\section*{Avalanche injection read backwards}

A storage capacitor on a p-type semiconductor is pulsed at $f=1$~MHz from accumulation to a peak gate voltage $V_{\max}$. These rounded data are made for the exercise:
\begin{itemize}
\item dielectric capacitance per area $C_{ox}=170$~nF/cm$^2$ and flat-band voltage $V_{fb}=-1.0$~V;
\item mean gate current densities $J_1=42$ and $J_2=178$~$\mu$A/cm$^2$ at peaks $V_1=16$ and $V_2=20$~V;
\item small-signal capacitance $rC_{ox}$ just below avalanche onset, with $r=0.135$.
\end{itemize}
Find the injection probability $P$, the breakdown band bending $V_{br}$ and the acceptor density $N_a$, with their errors.

\subsection*{Model}

Take a one-dimensional, uniformly doped body in the depletion approximation, with assumed permittivity $\varepsilon_s=12\,\varepsilon_0$ and no interface traps. Pulses outrun thermal generation, while avalanche clamps the band bending $\psi$ at $V_{br}$. A constant fraction $P$ of the avalanche electrons crosses the dielectric and drains to the gate, supplying the mean gate current and leaving $V_{fb}$ fixed. The rest collect at the interface and recombine during accumulation. Charges are magnitudes per area; $q$ is the elementary charge.

With interface electron charge $Q_n$ and depletion charge $Q_d$, Gauss's law gives the gate voltage
\begin{equation}
V=V_{fb}+\psi+\frac{Q_d+Q_n}{C_{ox}},\qquad Q_d=\sqrt{2q\varepsilon_sN_a\psi}.
\end{equation}
Avalanche starts when $\psi=V_{br}$ with $Q_n=0$:
\begin{equation}
V_{on}=V_{fb}+V_{br}+\frac{\sqrt{2q\varepsilon_sN_aV_{br}}}{C_{ox}}.
\end{equation}

\textbf{Predict:} where does further gate voltage drop?

Clamping $\psi$ fixes $Q_d$, so it drops across the dielectric, and $Q_n$ reaches $C_{ox}(V_{\max}-V_{on})$. This is the fraction $1-P$ of the avalanche charge per cycle $Q_{av}$, hence
\begin{equation}
Q_{av}=\frac{C_{ox}(V_{\max}-V_{on})}{1-P},\qquad J=PfQ_{av}.
\end{equation}
For $P\ll1$ the avalanche current density $fQ_{av}$ becomes $fC_{ox}(V_{\max}-V_{on})$.

\subsection*{Inversion}

\textbf{Predict:} which unknown does the slope of $J$ against $V_{\max}$ determine?

The slope $s=(J_2-J_1)/(V_2-V_1)$ gives $P$, and the intercept gives the onset:
\begin{equation}
P=\frac{s}{s+fC_{ox}},\qquad V_{on}=\frac{J_2V_1-J_1V_2}{J_2-J_1}.
\end{equation}
Thus $P=2.00 \times 10^{-4}$ and $V_{on}=14.76$~V; at $V_2$, $Q_{av}=890$~nC/cm$^2$.

\textbf{Predict:} can more current readings separate $V_{br}$ from $N_a$?

No: both enter $J$ through $V_{on}$. The capacitance separates them. At onset the depletion capacitance $C_d=dQ_d/d\psi=Q_d/(2V_{br})$ lies in series with $C_{ox}$, so $C_d/C_{ox}=r/(1-r)$. Then $U\equiv V_{on}-V_{fb}=V_{br}(1+2C_d/C_{ox})$ and $N_a=2C_d^2V_{br}/(q\varepsilon_s)$, giving
\begin{equation}
V_{br}=U\,\frac{1-r}{1+r},\qquad N_a=\frac{2C_{ox}^2U}{q\varepsilon_s}\,\frac{r^2}{1-r^2}.
\end{equation}
For this model, $V_{br}=12.01$~V and $N_a=9.9 \times 10^{16}$~cm$^{-3}$.

\subsection*{Errors}

\textbf{Predict:} does a common gain error in both currents shift $N_a$?

Write $\delta_1,\delta_2,\delta_r$ for small relative errors in $J_1,J_2,r$, and treat the other inputs as error-free. Differentiation gives, to first order,
\begin{align}
\delta U&=\frac{J_1J_2(V_2-V_1)}{(J_2-J_1)^2}\,(\delta_2-\delta_1),\\
\frac{\delta P}{P}&=(1-P)\,\frac{J_2\delta_2-J_1\delta_1}{J_2-J_1},\\
\frac{\delta V_{br}}{V_{br}}&=\frac{\delta U}{U}-\frac{2r}{1-r^2}\,\delta_r,\\
\frac{\delta N_a}{N_a}&=\frac{\delta U}{U}+\frac{2}{1-r^2}\,\delta_r.
\end{align}
A common gain error, $\delta_1=\delta_2$, shifts $P$ but cancels from $U$, $V_{br}$ and $N_a$.

The mean gate current density $J$ is plotted against $V_{\max}$ at $f=1$~MHz and $C_{ox}=170$~nF/cm$^2$, for the model through the two readings and for an exaggerated gain error that makes both currents one fifth too high or too low. The gain changes the slope, and with it the inferred $P$, but all three lines leave zero at the same onset $V_{on}=14.76$~V. Since the currents enter $V_{br}$ and $N_a$ only through this onset, neither moves.

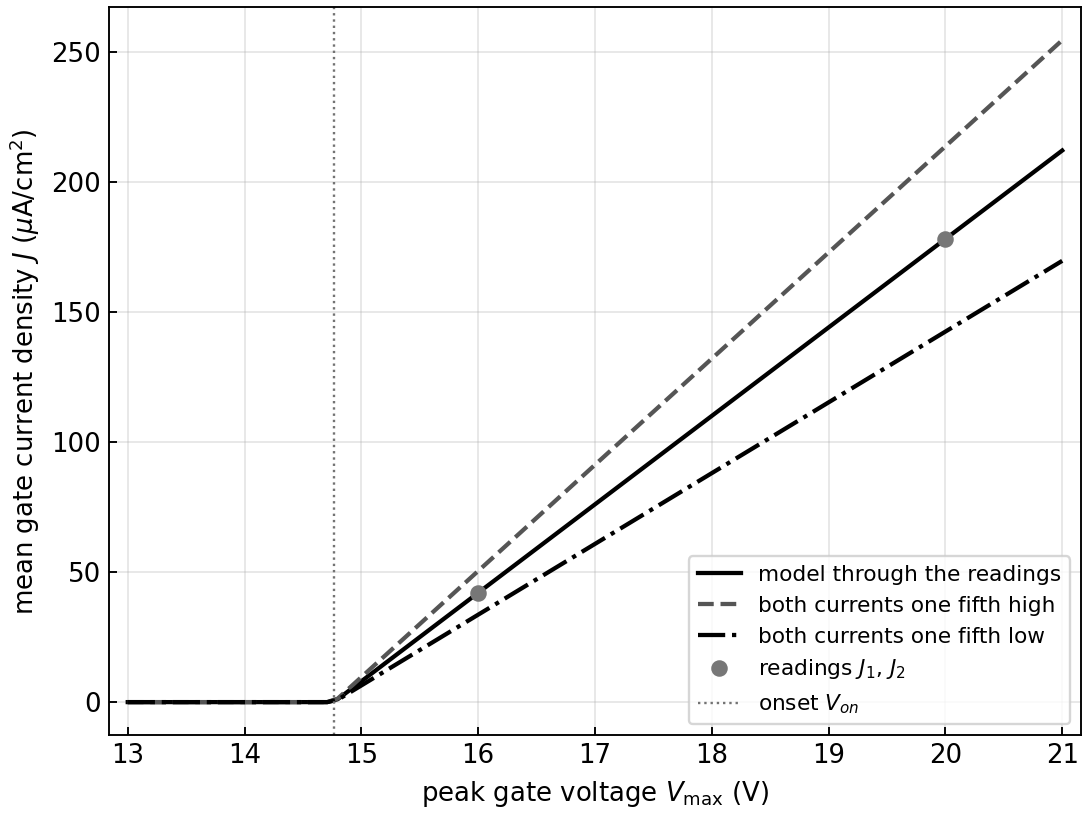

Now give $J_1$, $J_2$ and $r$ independent standard errors of 2\,\% each. Adding contributions in quadrature yields 0.05~V for $V_{on}$, 0.07~V for $V_{br}$, 2.7\,\% for $P$ and 4.1\,\% for $N_a$.

\textbf{Predict:} which reading should be improved to sharpen $N_a$?

The capacitance: it contributes 4.1\,\%, against 0.29\,\% from both currents together.